Three-centre integrals between s Gaussians: closed form and size

The integral of a Coulomb potential at a third atom C between s Gaussians on A and B equals their overlap times the potential of a smooth charge cloud. This page derives that form, extends it to a neutral atom at C, and compares the result with the two-centre terms kept in the Slater-Koster scheme.

1. Premises and conventions

The orbitals are real, normalised s Gaussians with exponents a, b > 0:

χ_A(r) = (2a/π)^(3/4) exp(−a|r−A|²)
χ_B(r) = (2b/π)^(3/4) exp(−b|r−B|²)

A, B and C are fixed points, and d = |A−B|. An electron in the field of a point charge +Ze at C has the potential energy

V_C(r) = −ZK/|r−C|, with K = e²/(4πε₀) and Z > 0.

In Hartree atomic units K = 1. The quantity sought is

I(C) = ∫ χ_A V_C χ_B d³r.

It is a three-centre integral if A, B and C are distinct. It is a two-centre integral if C coincides with A or B while A ≠ B. The two-centre approximation drops the first kind from the hopping element and keeps the second kind together with the kinetic energy. The comparison below concerns the potential terms; the kinetic energy is left out of it.

The error function is erf(x) = (2/√π) ∫₀ˣ exp(−t²) dt, and erfc(x) = 1 − erf(x).

2. The product of two Gaussians is one Gaussian

Define

p = a + b, P = (aA + bB)/p, μ = ab/p.

Expanding the squares and completing the square in r gives

a|r−A|² + b|r−B|² = p|r−P|² + a|A|² + b|B|² − p|P|².

The constant part is

a|A|² + b|B|² − |aA+bB|²/p = (ab/p)|A−B|² = μd².

Therefore

a|r−A|² + b|r−B|² = p|r−P|² + μd². (1)

Let g_p denote the Gaussian of unit integral,

g_p(r) = (p/π)^(3/2) exp(−p|r|²).

Integrating χ_A χ_B with the help of (1) gives the overlap

S = (2a/π)^(3/4) (2b/π)^(3/4) (π/p)^(3/2) exp(−μd²)
= (2√(ab)/p)^(3/2) exp(−μd²). (2)

The product of the orbitals is then

χ_A(r) χ_B(r) = S g_p(r−P). (3)

The overlap charge is thus a spherical cloud centred at P, with total weight S. For any potential V with a convergent integral, the element ∫ χ_A V χ_B d³r equals S times the average of V over this cloud.

3. The Coulomb average

Let R = |P−C|. By (3), the average needed is

J_p(R) = ∫ g_p(r−P)/|r−C| d³r.

For x > 0 the Gaussian integral gives

1/x = (2/√π) ∫₀^∞ exp(−u²x²) du. (4)

Insert (4) with x = |r−C|. The integrand is non-negative, so Tonelli's theorem permits the integral over r to be done first. Identity (1), applied to the exponents p at P and u² at C, gives

∫ g_p(r−P) exp(−u²|r−C|²) d³r = [p/(p+u²)]^(3/2) exp(−pu²R²/(p+u²)). (5)

Now substitute

v = u√p/√(p+u²).

Its square is pu²/(p+u²), the factor of R² in the exponent of (5). Its derivative is

dv/du = √p [(p+u²) − u²]/(p+u²)^(3/2) = [p/(p+u²)]^(3/2),

which is the prefactor in (5). As u runs from 0 to ∞, v runs from 0 to √p. Hence

J_p(R) = (2/√π) ∫₀^√p exp(−v²R²) dv = erf(√p R)/R. (6)

At R = 0 the integral in (6) gives J_p(0) = 2√(p/π), so the potential is finite at the centre of the cloud.

Multiplying by −ZK and by S gives the closed form

I(C) = −ZK S erf(√p R)/R, R = |P−C|. (7)

At fixed p and R the integral is proportional to the overlap S. Equation (7) holds for every position of C, so it covers the two-centre case as well.

4. A neutral atom at C

Let the charge +Ze at C be surrounded by Z electrons with number density Z g_q(r−C), where q > 0. The cloud is treated as a classical, fixed charge distribution. By (6) with p replaced by q, its repulsion adds ZK erf(√q x)/x to the potential energy, where x = |r−C|. The total is

V_C^n(r) = −ZK erfc(√q x)/x = −ZK (2/√π) ∫_√q^∞ exp(−u²x²) du. (8)

The last form differs from (4) in its lower limit. The steps of section 3 therefore apply without change, and the lower limit u = √q becomes v = √s with

s = pq/(p+q).

The element for the neutral atom is

I^n(C) = −ZK S (2/√π) ∫_√s^√p exp(−v²R²) dv
= −ZK S [erf(√p R) − erf(√s R)]/R. (9)

For q → 0 the cloud spreads out without limit, s → 0, and (9) returns to (7).

5. Relation to the Mulliken form

The Mulliken form replaces a three-centre element by the overlap times the mean of two on-site elements:

M(C) = ½ S [∫ χ_A² V_C d³r + ∫ χ_B² V_C d³r].

For the bare charge, (7) with both orbitals on the same site gives

M(C) = −½ ZK S [erf(√(2a) R_A)/R_A + erf(√(2b) R_B)/R_B], (10)

where R_A = |A−C| and R_B = |B−C|. Let C recede to infinity with A and B fixed. Each error function tends to 1, and R_A/R and R_B/R tend to 1. Hence M/I → 1: at long distance (7) and (10) share the leading term −ZK S/R.

For equal exponents, p = 2a, and P is the midpoint of AB. Both forms then use the same function J_p. The integral takes its value at the midpoint, and the Mulliken form takes the mean of its values at the ends.

If C also lies in the plane that bisects AB at right angles, then R_A = R_B and R_A² − R² = d²/4. For a neutral atom, (9) gives

M^n/I^n = ∫_√s^√p exp(−v²R²) exp(−v²d²/4) dv / ∫_√s^√p exp(−v²R²) dv.

This is a weighted mean of exp(−v²d²/4) over √s < v < √p. It lies between the values at the two limits. With S = exp(−ad²/2) = exp(−pd²/4) and s/p = q/(p+q),

S < M^n/I^n < S^(q/(p+q)). (11)

These bounds do not contain R. In this plane the Mulliken form of the neutral-atom element therefore stays too small in magnitude at every distance, whereas for the bare charge the ratio tends to 1.

6. Size in an fcc nearest-neighbour triangle

Take equal exponents and identical atoms at the corners of an equilateral triangle of side d. The midpoint P of AB lies at distance d/2 from A and at distance (√3/2)d from C. Let ρ be the three-centre element I(C) divided by the two-centre element I(A). The overlap S cancels from ρ as a prefactor.

Bare charges. From (7),

ρ = J_p(√3d/2)/J_p(d/2) = (1/√3) erf(√p √3d/2)/erf(√p d/2).

The error function increases with its argument, so ρ > 1/√3. The integral in (6) decreases with R, so ρ < 1. Together,

1/√3 < ρ < 1. (12)

These bounds hold for every exponent a. The overlap is a common factor of both elements, and no choice of a brings their ratio below 1/√3.

Neutral atoms. The squares of the two distances differ by 3d²/4 − d²/4 = d²/2. From (9),

ρ^n = ∫_√s^√p exp(−v²d²/4) exp(−v²d²/2) dv / ∫_√s^√p exp(−v²d²/4) dv.

This is a weighted mean of exp(−v²d²/2), with the positive weight exp(−v²d²/4). Since exp(−pd²/2) = S²,

S² < ρ^n < S^(2q/(p+q)). (13)

The ratio also falls as q grows. A larger q raises the lower limit √s and removes the part of the interval where exp(−v²d²/2) is largest, so the mean over the rest is smaller. For q → 0 the ratio tends to the bare value in (12). For q → ∞, s → p and both bounds in (13) tend to S².

Within this model, smallness of the three-centre element relative to the two-centre element thus needs two conditions. The overlap must be small, because ρ^n exceeds S². The neutral-atom potential must also be short-ranged, because a diffuse cloud brings the ratio back to the bare value. If a tolerance ε < 1 is set, the condition S^(2q/(p+q)) ≤ ε is sufficient for ρ^n < ε.

Number of third atoms. Measure positions in units of the fcc cube edge, with A = (0, 0, 0) and B = (½, ½, 0). A nearest neighbour n of A has |n|² = ½. It is also a nearest neighbour of B if |n−B|² = ½, which requires n·B = ¼, or n_x + n_y = ½. The solutions are

(½, 0, ½), (½, 0, −½), (0, ½, ½), (0, ½, −½).

The pair AB therefore has four common nearest neighbours, each of which completes an equilateral triangle. Their four elements together, divided by the two elements with the potential at A and at B, give 4ρ/2 = 2ρ. For bare charges 2ρ > 2/√3 > 1, so these third atoms outweigh the two ends. For neutral atoms the corresponding quotient is 2ρ^n.

7. Numerical illustration: a model fcc triangle

The model is an fcc metal with one s electron per atom, in which a single nodeless Gaussian stands for the valence s orbital. The assumed parameters are a nearest-neighbour distance d = 2.5 Å, an exponent a = b = 0.35 Å⁻² and a core charge number Z = 1. The results belong to this model and are not measured properties of a material.

The neutralising cloud is the density of one electron in the same orbital. Since χ_C² = g_2a(r−C), this fixes q = 2a = p and s = p/2 = a. The constants are

K = 14.40 eV Å
p = 0.700 Å⁻²
S = exp(−ad²/2) = 0.335
|P−A| = d/2 = 1.25 Å
|P−C| = √3d/2 = 2.17 Å

Bare charges, from (7):

Two-centre element, charge at A: −3.32 eV
Three-centre element, charge at C: −2.20 eV
Ratio ρ: 0.664
Four third atoms against two ends, 2ρ: 1.33

Neutral atoms, from (9):

Two-centre element, atom at A: −0.604 eV
Three-centre element, atom at C: −0.133 eV
Ratio ρ^n: 0.220
Four third atoms against two ends, 2ρ^n: 0.440

With q = p, the bounds (13) become S² < ρ^n < S, that is, 0.112 < 0.220 < 0.335. Neutralising the atoms lowers the ratio from 0.664 to 0.220.

The ratio of the three-centre to the two-centre element is plotted against the overlap S for the equilateral triangle with equal exponents, with q = p for the neutral atoms. For bare charges it stays above 1/√3 however small the overlap, whereas for neutral atoms it falls towards zero with S, between the bounds S² and S. The vertical line marks the model triangle, at S = 0.335.

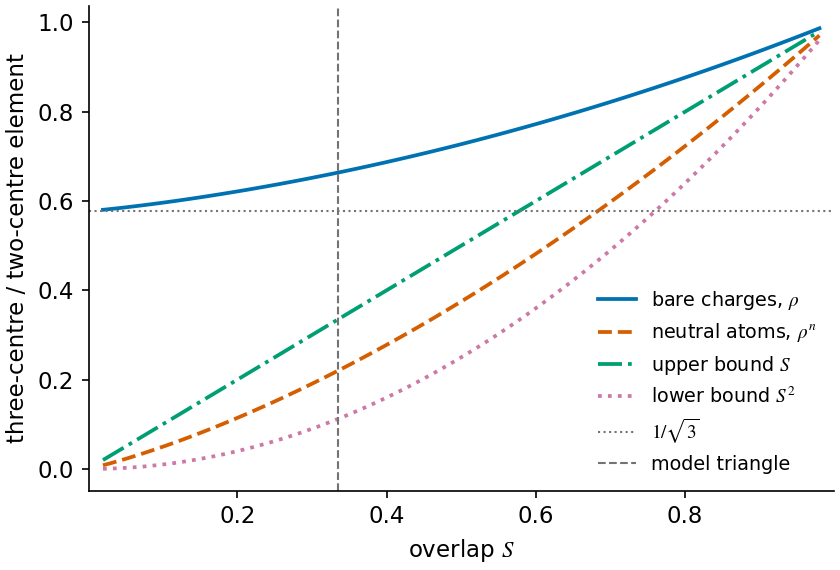

For the same triangle the Mulliken form gives −1.92 eV for the bare charge, or 0.872 of the integral. For the neutral atom it gives −0.0644 eV, or 0.484 of the integral. The second fraction lies between S = 0.335 and √S = 0.579, as (11) requires for q = p.